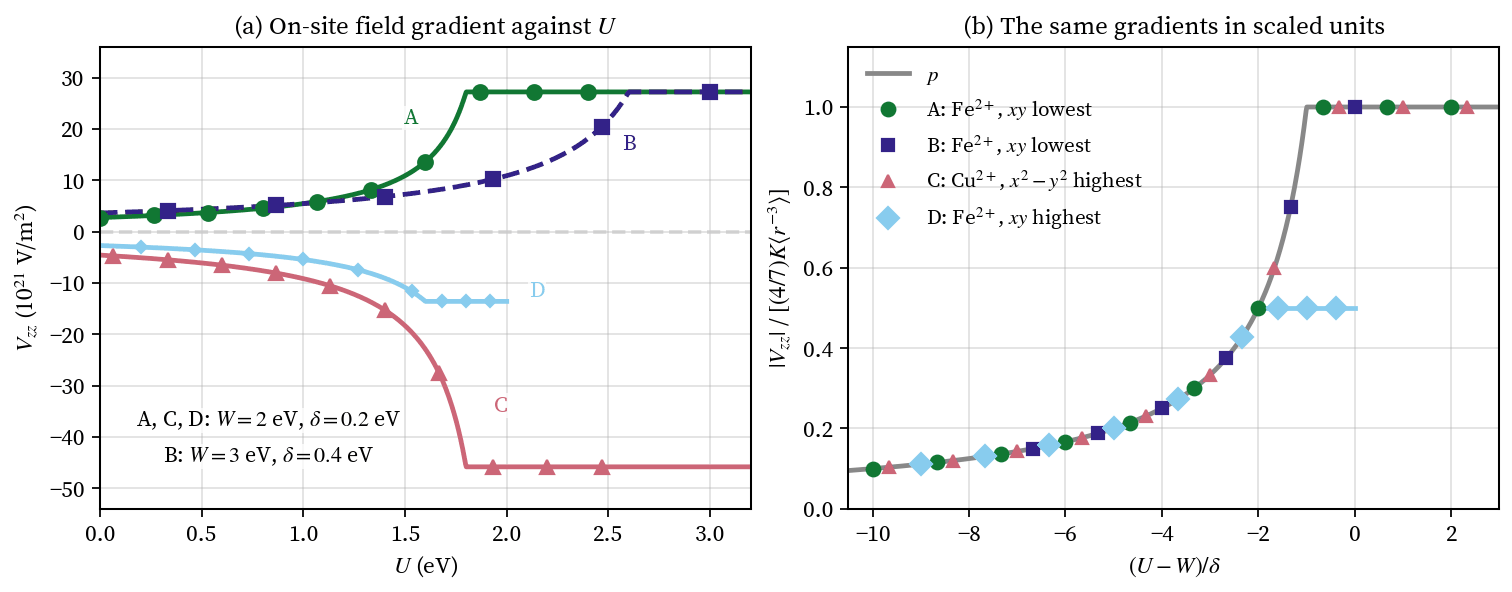

**Proposal: two further DFT+U runs before anyone adjusts $U$ to match a measured field gradient.**

The candidate is a high-spin Fe²⁺ compound. Its one minority-spin d electron is shared among $xy$, $xz$ and $yz$, with $xy$ lowest by a tetragonal splitting $\delta$. The parameter $U$ penalises fractional occupations, while the band width $W$ resists uneven filling. The curves come from a model with equal, flat-topped bands and round values of $W$ and $\delta$, not from a particular material. They show only the gradient $V_{zz}$ made by the ion's own d electrons.

**Why one run is not enough**

In panel (a), the solid green curve A and the dashed curve B cross at $U=1.0$ eV. The two compounds have different band widths and splittings, yet one calculation there returns the same gradient for both. Panel (b) shows why: for both, $(U-W)/\delta=-5$, so the crossing becomes a single position on the grey curve. Below saturation, the gradient knows only the ratio

$$p=\frac{\delta}{W-U},$$

which is also the occupation difference $n_{xy}-n_{xz}$.

The curves leave the crossing with different slopes, however, and a second run can use that.

**Run 1: same geometry, $U=1.4$ eV**

Let $r$ be the new gradient divided by the one at 1.0 eV. Since $\delta$ cancels in this ratio, the remaining distance to the band width is

$$W-U=\frac{0.4\ \text{eV}}{r-1}.$$

On curve A the gradient rises from about 5.5 to about 9 (in $10^{21}$ V/m²), so $r\approx1.64$ and $W-U\approx0.6$ eV. The plateau lies near 27, so $p\approx9/27$ and $\delta\approx0.2$ eV. One extra run has separated two quantities that the first had merged.

Now take the dark blue square at 1.4 eV and repeat the sum. The distance comes out more than twice as large: compound B is much less sensitive to $U$.

The ratio must be formed from the on-site d part alone, or directly from $n_{xy}-n_{xz}$. Neighbouring ions add a contribution to the total gradient that would spoil it.

**Run 2: same geometry, $U=1.6$ eV**

This run tests the model. If run 1 gave the values found for A, the distance to $W$ shrinks from 0.6 to 0.4 eV, and the gradient should become $9\times0.6/0.4=13.5$. Compare that with the green circle at 1.6 eV. A real compound that misses its own prediction may have a different band shape, covalent mixing with its ligands, or d orbitals that change size with $U$. The miss alone would not say which.

**If the gradient does not move**

The height of the plateau then chooses the next step. Find where the light blue diamonds of D level off in panel (b), and compare this with the other three sets. In D the splitting is reversed: $xy$ empties, but the electron remains divided equally between $xz$ and $yz$. The occupations have stopped changing without any orbital being full.

For a plateau like D's, inspect the eigenvalues of the minority occupation matrix:

- **Two eigenvalues near one half:** restart with unequal $xz$ and $yz$ occupations. In the model, the even mixture ceases to be the lowest state once $U>W$, which is where curve D ends.
- **One eigenvalue near one:** a single orbital built from $xz$ and $yz$ is full, and more $U$ will not change its gradient. Every such orbital has D's $V_{zz}$, so read the eigenvector to see which one it is. A real orbital, such as $xz$ itself, also has a gradient component perpendicular to $z$, twice as large and positive. The complex orbital $(xz\pm i\,yz)/\sqrt2$ has the same gradient as the even mixture in every direction.

**What the result decides**

Suppose run 1 finds $W-U\approx0.6$ eV, and the calculated on-site gradient must rise by 10% to agree with experiment. Raising $U$ by $0.6-0.6/1.1\approx0.05$ eV would do it. So would a splitting 10% larger at unchanged $U$. In that case, check the crystal structure that sets $\delta$ before touching $U$: so small a shift in $U$ could be absorbing an error in the geometry.